Parity anomaly and the induced Chern–Simons term in 2+1 dimensions

1. Model and conventions

A sheet of non-interacting electrons fills the xy plane, at zero temperature and without disorder. Each electron has charge −e, with e > 0, and a two-component wave function governed by the Dirac Hamiltonian

H = v(p_x τ_x + p_y τ_y) − Δτ_z,   Δ = mv².   (1)

Here τ_x, τ_y, τ_z are the Pauli matrices, p is the momentum and v > 0 is the band velocity. The mass m may have either sign, and (1) fixes what that sign means. The two bands have energies ±W, with W = √(v²p² + Δ²), so this "Dirac cone" describes a semiconductor with band gap 2|Δ|. The chemical potential μ, or Fermi level, is measured from midgap.

The potentials φ and A enter through p → p + eA and a potential energy −eφ. The electric field in the plane is (E_x, E_y), and B is the magnetic field along z. The sheet Hall conductivity σ = σ_xy is defined by the currents per unit width j_x = σE_y and j_y = −σE_x. Units are SI unless stated otherwise, and h = 2πħ.

Parity in two space dimensions is the mirror x → −x. Reversing p_x and multiplying H by τ_y on both sides returns (1) with −Δ in place of Δ. The mirror also reverses j_x and keeps E_y, so it reverses σ. At Δ = 0 the Hamiltonian is mirror symmetric, and a response with the same symmetry would have σ = 0.

The lower band, however, holds infinitely many electrons per unit area. The theory is incomplete until a rule for cutting off these states, called a regulator, is given. We shall derive in two ways that

σ = (e²/2h)(Δ/M + η),   M = max(|Δ|, |μ|),   (2)

where η = ±1 comes from the regulator. The cone's own share is sign(m)e²/2h for μ in the gap and (e²/2h)mv²/|μ| outside it.

2. From Hall conductivity to a Lagrangian

Let μ lie in a gap, and work to lowest order in derivatives of the fields, so that the current is the Hall current. Conservation of the sheet charge density ρ and Faraday's law give

∂ρ/∂t = −∇·j = −σ(∂_x E_y − ∂_y E_x) = σ ∂B/∂t.

A slow change of the magnetic field therefore changes the charge by

δρ = σ δB.   (3)

This is the Středa relation. It lets us find σ either from a current or from a charge.

The induced Lagrangian density L is defined so that varying its integral over space and time with respect to A gives j, and varying it with respect to φ gives −ρ. The Hall current and (3) follow from

L = (σ/2)(A_x E_y − A_y E_x − φB) = (σ/2) ε^(αβγ) A_α ∂_β A_γ.   (4)

In the second form the indices run over 0, 1, 2 for t, x, y and repeated indices are summed. The symbol ε is antisymmetric with ε^(012) = +1, and A_α = (φ, −A_x, −A_y). Each potential occurs once bare and once inside a field. After integration by parts the two variations are equal, which cancels the factor ½.

Expression (4) is the Chern–Simons term. A gauge transformation A_α → A_α + ∂_α χ changes it by a total derivative, so the currents are gauge invariant.

3. First route: the one-loop diagram

This route computes the current driven by a weak, uniform electric field at B = 0. We set ħ = v = 1 and restore them at the end.

Step 1. Write down the loop.

The electron propagator at imaginary frequency ξ is

G(z) = (z − H)⁻¹ = (z + H)/(z² − W²),   z = μ + iξ.

The current operator is −eτ_i, with i = x or y, and a vector potential adds eτ_k A_k to H. To first order it changes G by G(eτ_k A_k)G. For a uniform potential of imaginary frequency ν > 0 the current is then j_i = K_ik A_k, with

K_ik = −e² ∫d²p/(2π)² ∫dξ/(2π) tr[τ_i G(z + iν) τ_k G(z)].   (5)

This is the vacuum polarisation diagram: a closed electron loop with two photon vertices. A time dependence exp(−iωt) gives E_y = iωA_y. At ω = iν this reads E_y = −νA_y, so the Hall conductivity is −K_xy/ν.

Step 2. Take the trace.

We need tr(τ_x τ_y τ_z) = 2i, which changes sign when two matrices are exchanged. The terms linear in H give −2iΔ(z + iν) + 2iΔz, and the term quadratic in H gives 4p_x p_y. Hence

tr[τ_x (z + iν + H) τ_y (z + H)] = 2νΔ + 4p_x p_y.

The last term vanishes on averaging over the direction of p. What remains is proportional to the mass:

σ_cone(iν) = 2e²Δ ∫d²p/(2π)² J,

J = ∫dξ/(2π) 1/{[z² − W²][(z + iν)² − W²]}.   (6)

Step 3. Integrate over frequency.

Split each factor into its two poles, using 1/(z² − W²) = [1/(z − W) − 1/(z + W)]/(2W). For poles at energies w₁ and w₂ the residue theorem gives

∫dξ/(2π) 1/[(z − w₁)(z + iν − w₂)] = [f(w₁) − f(w₂)]/(iν + w₁ − w₂),

where the occupation f is 1 below μ and 0 above it. The two terms with w₁ = w₂ vanish because ν ≠ 0. The two interband terms add up to

J = [f(−W) − f(W)]/[W(4W² + ν²)].

A momentum contributes when its lower state is filled and its upper state is empty, that is, when W > |μ|. Since W is also at least |Δ|, the contributing energies start at M.

Step 4. Integrate over momentum.

With d²p/(2π)² = W dW/(2π), equation (6) becomes

σ_cone(iν) = (e²Δ/π) ∫ dW/(4W² + ν²) = [e²Δ/(2πν)] arctan(ν/2M),

where the integral runs from M to infinity. Now continue to real frequency and restore the units. The factor v² from the two vertices cancels the factor 1/v² from the momentum measure, and e²/4π becomes e²/2h. For ħω < 2M,

σ_cone(ω) = (e²/2h)(2Δ/ħω) artanh(ħω/2M).   (7)

As ω → 0 this tends to (e²/2h)Δ/M, the first term of (2).

Step 5. Restore gauge invariance.

The Hall part came out finite, but the same loop has a diagonal part. Take μ = ν = 0 and keep the momenta below a cut-off P. The numerator trace for K_xx, averaged over directions, is −2(ξ² + Δ²). The frequency integral then leaves

K_xx = e² ∫d²p/(2π)² (W² + Δ²)/(2W³) = (e²/4π) P²/√(P² + Δ²).   (8)

A constant vector potential can be removed by a gauge transformation and must drive no current. Equation (8) says that it drives one, which grows without bound with P. The plain momentum cut-off thus violates gauge invariance.

The Pauli–Villars regulator repairs this by subtracting the same loop for a heavy fermion with mass parameter Δ_R, where |Δ_R| exceeds both |Δ| and |μ|. The two copies of (8) have the same leading term e²P/4π, and their difference tends to zero as P → ∞.

The subtraction applies to the whole loop, including its Hall part. By (7), the heavy fermion has the Hall conductivity sign(Δ_R)e²/2h, which survives the limit |Δ_R| → ∞. Subtracting it gives

σ = (e²/2h)(Δ/M + η),   η = −sign(Δ_R).

This is (2). Either sign of Δ_R cancels the divergence, so gauge invariance does not choose between η = +1 and η = −1.

4. Second route: counting Landau levels

This route uses no propagator and no heavy fermion. It solves (1) in a uniform magnetic field B > 0 and counts the filled states.

Step 1. Find the levels.

The components of the kinetic momentum Π = p + eA obey [Π_x, Π_y] = −iħeB. The operator a = (Π_x − iΠ_y)/√(2ħeB) therefore obeys [a, a†] = 1. It is the lowering operator of a harmonic oscillator with orbitals |0⟩, |1⟩, |2⟩ and so on. Each orbital has the Landau degeneracy of eB/h states per unit area.

Define the energy b by b² = 2ħeBv². On a wave function with upper component ψ₁ and lower component ψ₂, the Hamiltonian acts as

H(ψ₁, ψ₂) = (−Δψ₁ + b aψ₂, b a†ψ₁ + Δψ₂).

For each n ≥ 1 it couples (|n−1⟩, 0) to (0, |n⟩). The 2 × 2 block has diagonal entries −Δ and Δ and off-diagonal entries b√n. Its eigenvalues are ±W_n, with

W_n = √(Δ² + nb²).   (9)

The state at +W_n is (c_n|n−1⟩, d_n|n⟩), and the state at −W_n is (d_n|n−1⟩, −c_n|n⟩). The positive amplitudes are given by

c_n² = (1 − Δ/W_n)/2,   d_n² = (1 + Δ/W_n)/2.

The state (0, |0⟩) has no partner, because a|0⟩ = 0. Its energy is Δ, sign included. It sits at the conduction band edge for m > 0 and at the valence band edge for m < 0.

Step 2. Make the number of states finite.

Keep the orbitals |0⟩ to |N⟩ in each component. This is a cut-off on Π² = ħeB(2a†a + 1), so it is gauge invariant. Choose N + 1 = n₀h/(eB), where n₀ is a fixed number of states per unit area and component. The total number of states is then independent of B. The values of B that make N a whole number become dense as n₀ grows.

At B = 0 the neutral sheet has its lower band full, which is half of all states. In the field, neutrality therefore corresponds to N + 1 filled levels out of 2(N + 1).

The kept levels are the N pairs (9), the unpaired level at Δ, and one more: (|N⟩, 0), whose partner has been cut away. Left alone it would lie at energy −Δ, as a low-energy level that (1) does not have. The regulator must move it away, and we place it beyond all other levels. It can go above them, where it is empty, or below them, where it is filled. Call these choices η = +1 and η = −1.

Step 3. Count the charge for μ in the gap.

The N negative levels are filled. The unpaired level has occupation (1 − sign Δ)/2, and the cut-off level has occupation (1 − η)/2. The excess over neutrality, in levels, is

N + (1 − sign Δ)/2 + (1 − η)/2 − (N + 1) = −(sign Δ + η)/2.

Each level carries the charge −e × eB/h per unit area, so

ρ = (e²/2h)(sign Δ + η)B.   (10)

The Středa relation (3) turns this into (2) for μ in the gap. Each half unit belongs to one unpaired level, which is either half a level above or half a level below its share of the neutral filling.

Step 4. Count the charge for μ in the conduction band.

Let μ lie between W_n and W_(n+1), with n ≥ 1. The unpaired level is now filled for either sign of Δ, and so are n positive levels. The excess is n + ½ − η/2. Since μ lies in a gap between Landau levels, (3) applies and gives the static conductivity

σ_dc = −(e²/h)(n + ½ − η/2).   (11)

At fixed μ the index n grows as 1/B, so (11) has no limit at zero field. It contains the cyclotron motion of the carriers. To reach the conductivity at B = 0 we must let B → 0 at a nonzero frequency ω, and let ω → 0 afterwards.

Step 5. Separate the cyclotron transition.

First-order time-dependent perturbation theory writes the Hall conductivity as a regulator term σ_reg plus a sum over transitions from a filled state r to an empty state s, with energy difference D:

σ(ω) = σ_reg + Σ S D²/(D² − ħ²ω²),

S = 2e²ħv² Im(⟨r|τ_x|s⟩⟨s|τ_y|r⟩)/(D² × area).

The term σ_reg arises because the cut-off acts on Π, so it depends on A and adds to the current operator. It involves the states at the cut-off and is independent of ω as N → ∞. In that limit the weights S add up to −(e²/h)(n + ½) for either η. Since σ(0) = σ_dc, equation (11) gives σ_reg = ηe²/2h.

The matrices τ_x and τ_y exchange the two components, so they connect levels whose indices differ by one. One allowed transition, the cyclotron transition from W_n to W_(n+1), has

D = W_(n+1) − W_n = b²/(W_n + W_(n+1)),

which vanishes with B. Every other allowed transition crosses the band gap or involves the cut-off level, and its energy is at least 2μ as B → 0. In the stated order of limits the factor D²/(D² − ħ²ω²) tends to 0 for the cyclotron transition and to 1 for the others. The zero-field conductivity is therefore the limit of σ_dc − S_c, where S_c is the cyclotron weight.

The states of Step 1 give ⟨r|τ_x|s⟩ = d_n c_(n+1) and ⟨s|τ_y|r⟩ = −i d_n c_(n+1). There are eB/h such pairs of states per unit area, so

S_c = −(e²/h) b² d_n² c_(n+1)²/D².

Insert the amplitudes, and use W_n W_(n+1) = Δ² + (n + ½)b² − D²/2, which follows from (9). The result is

S_c = −(e²/h) [1 + D²/(4W_n W_(n+1))] [n + ½ + ΔD/b² − D²/(2b²)].   (12)

As B → 0 the ratio D/b² tends to 1/(2μ), while nD² and D²/b² tend to zero. Apart from terms that vanish with B,

S_c = −(e²/h)[n + ½ + Δ/(2μ)].

The growing part n + ½ cancels against (11), and we are left with

σ = σ_dc − S_c = (e²/2h)(Δ/μ + η).

For μ in the valence band, between −W_(n+1) and −W_n, the count gives σ_dc = (e²/h)(n + ½ + η/2). The negative-energy states give S_c = (e²/h)b²c_n²d_(n+1)²/D², which is (12) with the overall sign and the sign of Δ reversed. It approaches (e²/h)[n + ½ − Δ/(2|μ|)], and the difference is (e²/2h)(Δ/|μ| + η). This completes the second derivation of (2).

5. Consequences

The induced term and the anomaly

Put (2) into (4), with μ in the gap and ħ = 1:

L = [sign(m) + η](e²/8π) ε^(αβγ) A_α ∂_β A_γ.   (13)

The fermion induces sign(m)e²/8π, and the regulator adds plus or minus the same amount. Each contributes ±e²/2h to σ, so σ is 0 or ±e²/h. For Δ = 0 and μ ≠ 0, equation (2) leaves σ = ηe²/2h although H is mirror symmetric. This loss of the mirror symmetry through regularisation is the parity anomaly.

A lattice cut-off cannot avoid it. By (2), σ jumps by e²/h in the gap when the mass of one cone changes sign. A mirror-symmetric regulator would require σ(−Δ) = −σ(Δ), and hence σ = ±e²/2h. The Thouless–Kohmoto–Nightingale–den Nijs theorem states that filled, gapped bands of non-interacting electrons on a two-dimensional lattice give a whole multiple of e²/h. The two requirements conflict. By the same theorem, further filled bands can shift η by an even number.

The topological photon mass

Now let the electromagnetic field be dynamical and confined to the plane. Its Lagrangian density is (4) plus (C/2)(E_x² + E_y² − u²B²). The constant C is a sheet permittivity, in farads, which includes the polarisation of the filled band, and u is the wave speed at σ = 0. With ω₀ = σ/C, fields that depend on x and t obey

∂E_x/∂t = −ω₀E_y,

∂E_y/∂t = −u² ∂B/∂x + ω₀E_x,

∂B/∂t = −∂E_y/∂x.

For a wave exp(ikx − iωt), the first and third equations give E_x = ω₀E_y/(iω) and B = kE_y/ω. The second then requires

ω² = ω₀² + u²k².   (14)

This is the dispersion of a particle with rest energy ħ|σ|/C. Each half unit e²/2h of the net conductivity contributes e²/(4πC). In units with ħ = u = C = 1, the photon has the topological mass e²/4π per half unit. Using the static σ requires ħω ≪ 2|Δ|, by (7), so both ħ|ω₀| and ħu|k| must be small compared with 2|Δ|.

If the field instead fills the vacuum on both sides of the sheet, the Hall current enters as a boundary condition. At normal incidence the incident field equals the transmitted field plus Z₀j/2, where Z₀ is the vacuum impedance. In the low-frequency limit, with μ in the gap, the polarisation is then turned through an angle of size arctan(Z₀|σ|/2).

6. A model of an odd-layer magnetic film

We represent a film of the odd-layer MnBi₂Te₄ kind by a model with the following premises. All results in this section are the model's and are not data on the compound.

The film is a stack of layers magnetised alternately along +z and −z, with an insulating interior. Each of its two surfaces carries one cone (1). The cones are uncoupled and share one Fermi level. They have opposite signs of v, which does not affect σ, because multiplying H by τ_z on both sides reverses v and keeps Δ. Each surface has Δ = +Δ₀ or −Δ₀ according to whether its outer layer points up or down.

Without magnetisation the film is taken to be symmetric under time reversal, which reverses σ. The two regulator terms must then cancel, and we take them to be independent of the magnetisation.

With an even number of layers the outer layers point in opposite directions, and the two cone terms cancel as well. With an odd number they point the same way. For outer layers pointing up, (2) gives

σ_film = (e²/h) Δ₀/max(Δ₀, |μ|).   (15)

Reversing all layers reverses the sign. For μ > Δ₀, the two Fermi discs hold an electron sheet density n_s = (μ² − Δ₀²)/(2πħ²v²), which a gate would have to supply.

The Hall conductivity σ_film of (15), in units of e²/h, is plotted against μ/Δ₀ for an odd number of layers with the outer layers pointing up; the points mark the four Fermi levels evaluated below. It stays at e²/h throughout the gap, |μ| < Δ₀. Beyond either band edge it falls as Δ₀/|μ|, with the same sign for electrons and for holes.

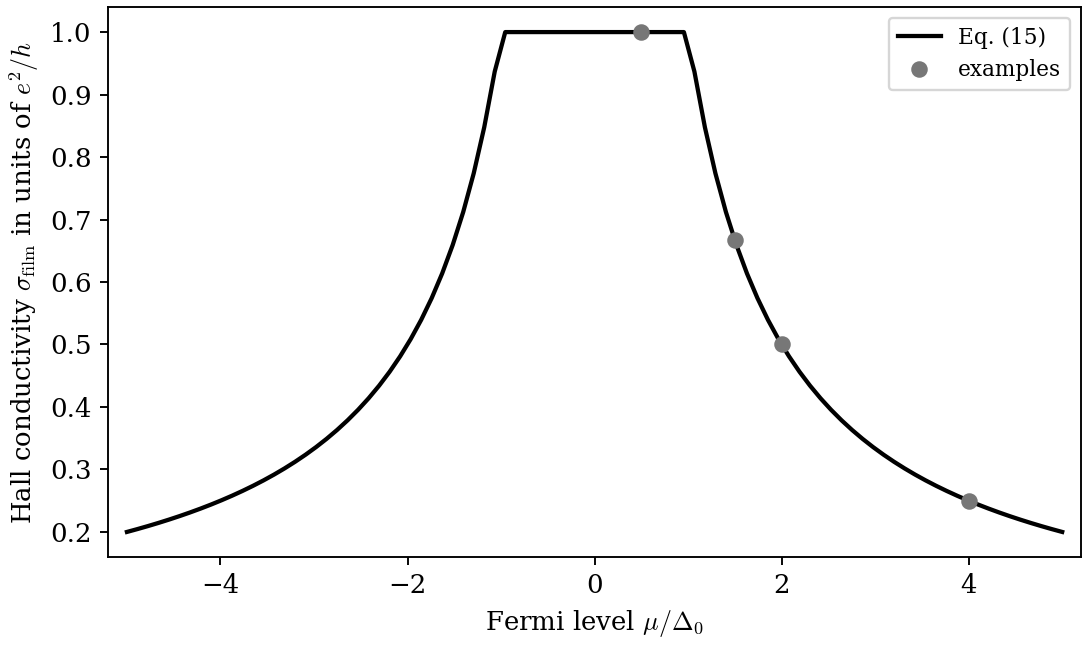

Take the assumed values Δ₀ = 30 meV and v = 5 × 10⁵ m/s. Four positions of the Fermi level give:

μ = 15 meV: in the gap, no carriers, σ_film = 3.87 × 10⁻⁵ S.

μ = 45 meV: n_s = 1.65 × 10¹¹ cm⁻², σ_film = 2.58 × 10⁻⁵ S.

μ = 60 meV: n_s = 3.97 × 10¹¹ cm⁻², σ_film = 1.94 × 10⁻⁵ S.

μ = 120 meV: n_s = 1.98 × 10¹² cm⁻², σ_film = 9.69 × 10⁻⁶ S.

In the gap the Hall resistance has the size h/e² = 2.58 × 10⁴ Ω at zero magnetic field. By (3), a field of 1 T induces 2.42 × 10¹⁰ elementary charges per cm². In vacuum the film turns the polarisation of a low-frequency wave by 0.00730 rad.

The two routes can be compared on one surface at μ = 60 meV, leaving out η. In a field of 0.0102 T the highest filled level has n = 800. In units of e²/h, (11) gives -800.5000 and (12) gives -800.7499. Their difference is 0.2499, and the zero-field loop gives 0.2500.

If the field is taken to be confined to the plane, with an assumed C = 10⁻¹⁷ F, the photon rest energy for μ in the gap is 2.55 meV. At that frequency (7) differs from its static value by 0.060 %, so the use of the static σ in (14) is consistent near k = 0.

7. What each route assumes

Both routes take the Hamiltonian (1) for an infinite, uniform sheet at zero temperature, with no disorder and no interaction between the electrons. They treat the electromagnetic field as a given classical field. Both obtain the local Lagrangian (4) for μ in the gap and for fields that vary slowly on the time scale ħ/|Δ| and the length scale ħv/|Δ|. The photon mass needs the further premise of a dynamical field confined to the plane.

The loop route assumes a response linear in the electric field at B = 0. It sets the wave vector to zero first and lets the frequency go to zero afterwards, which is what removes the intraband terms in its Step 3. It secures gauge invariance by one Pauli–Villars subtraction, with P → ∞ taken before |Δ_R| → ∞. It needs no Landau levels, and it also gives the frequency dependence (7) for ħω < 2M.

The counting route assumes a uniform field B > 0, a Fermi level between Landau levels, and a total number of states that is independent of B, with neutrality at half filling. It converts charge into conductivity through charge conservation and Faraday's law. In the band gap it needs no expansion in B, since (10) holds at each allowed field. Outside the gap it adds linear response to the electric field and the order of limits B → 0 first and ω → 0 afterwards.

Outside the gap, both routes therefore give the collisionless Hall conductivity in a uniform field. Neither fixes η from (1). It is the sign of −Δ_R in the first route and the sign of the cut-off level's energy in the second, so it has to come from the states far from the gap. In the model film, time-reversal symmetry without magnetisation supplies that information and sets the sum over the two surfaces to zero.